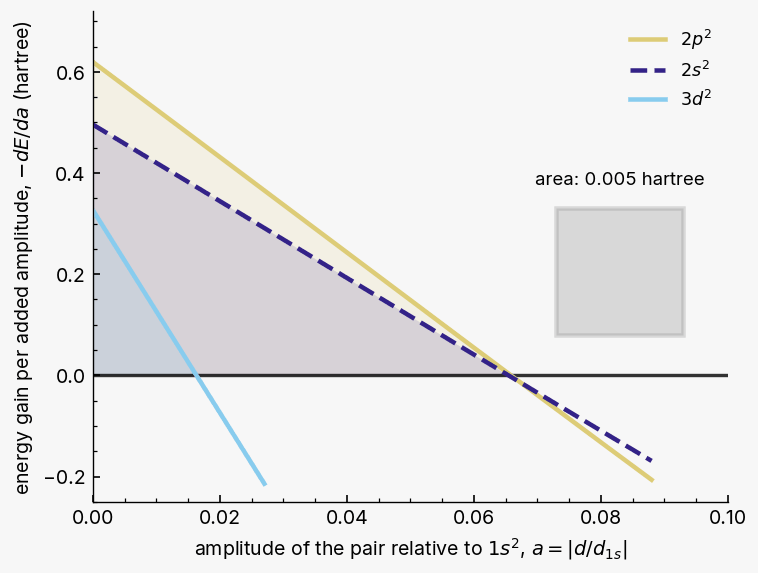

The ground state of helium is mostly $1s^2$, with small amounts of other electron pairs mixed in. The figure adds one such pair at a time to $1s^2$. The orbitals come from a configuration interaction calculation; the labels $2s$, $2p$ and $3d$ name compact orbitals that describe electron correlation, not excited states of the atom.

Measured from the energy of pure $1s^2$, the mixture has the energy

$$E(a)=\frac{-2Va+\Delta a^2}{1+a^2}.$$

Here $V$ is the coupling between the pair and $1s^2$ through the electron repulsion, and $\Delta$ is the height of the pair above $1s^2$. Mixing stops where a line meets zero, and the shaded area up to that point is the total energy lowering.

**Question.** Imagine that the $3d^2$ pair lay twice as high above $1s^2$, with its coupling $V$ unchanged. How much of it would the lowest-energy mixture contain, and how much energy would it save?

- **A.** None: $a=0$, and no energy is saved.
- **B.** $a\approx0.008$, saving about $0.0007$ hartree.
- **C.** $a\approx0.008$, saving about $0.0013$ hartree.
- **D.** $a\approx0.016$, saving about $0.0013$ hartree.

**Answer: C.**

For the small amplitudes here, $a^2$ is negligible beside 1, so

$$-\frac{dE}{da}\approx 2V-2\Delta a.$$

The coupling alone fixes where a line starts on the vertical axis, and the height of the pair fixes how steeply it falls. Doubling $\Delta$ therefore leaves the light blue line's starting point alone and makes the line twice as steep. It reaches zero at half the present amplitude. The shaded triangle keeps its height but loses half its base, so half the area remains. You can check the size against the grey square: the present light blue triangle covers slightly more than half as much area.

**Why A fails.** However large $\Delta$ is, its cost grows as $a^2$ and has zero slope at $a=0$. The gain from coupling grows as $a$, so the first small admixture always pays. Within this two-pair mixture, the admixture vanishes only if $V=0$, when the line would start at zero.

The light blue line already shows how little a large height forbids. Divide its starting value by the amplitude where it crosses zero, then halve the result: $\Delta$ comes out at about 10 hartree. Removing both electrons from helium takes only 2.9 hartree, yet the pair is present in the ground state. The yellow and dark blue lines make a similar point: the steeper one belongs to the higher pair, but that pair saves more energy, because its stronger coupling more than makes up for its height.

**Why B fails.** It halves the amplitude correctly, then assumes that the saving follows $a^2$ and falls to a quarter. That would be right if the triangle shrank in both directions, as it does when $V$ is halved at fixed $\Delta$. Here only the base shrinks. In the formula, $a^2$ falls to a quarter while $\Delta$ doubles, so $\Delta a^2$ falls to a half, just as $Va$ does.

**Why D fails.** It keeps the amplitude at which the drawn line crosses zero. On the steeper line, the gain at that amplitude would be as far below zero as it was above zero at the start. The positive triangle before the new crossing and the negative triangle after it would have equal areas and cancel. Holding on to the old amplitude would save no energy at all; stopping halfway keeps the whole positive triangle.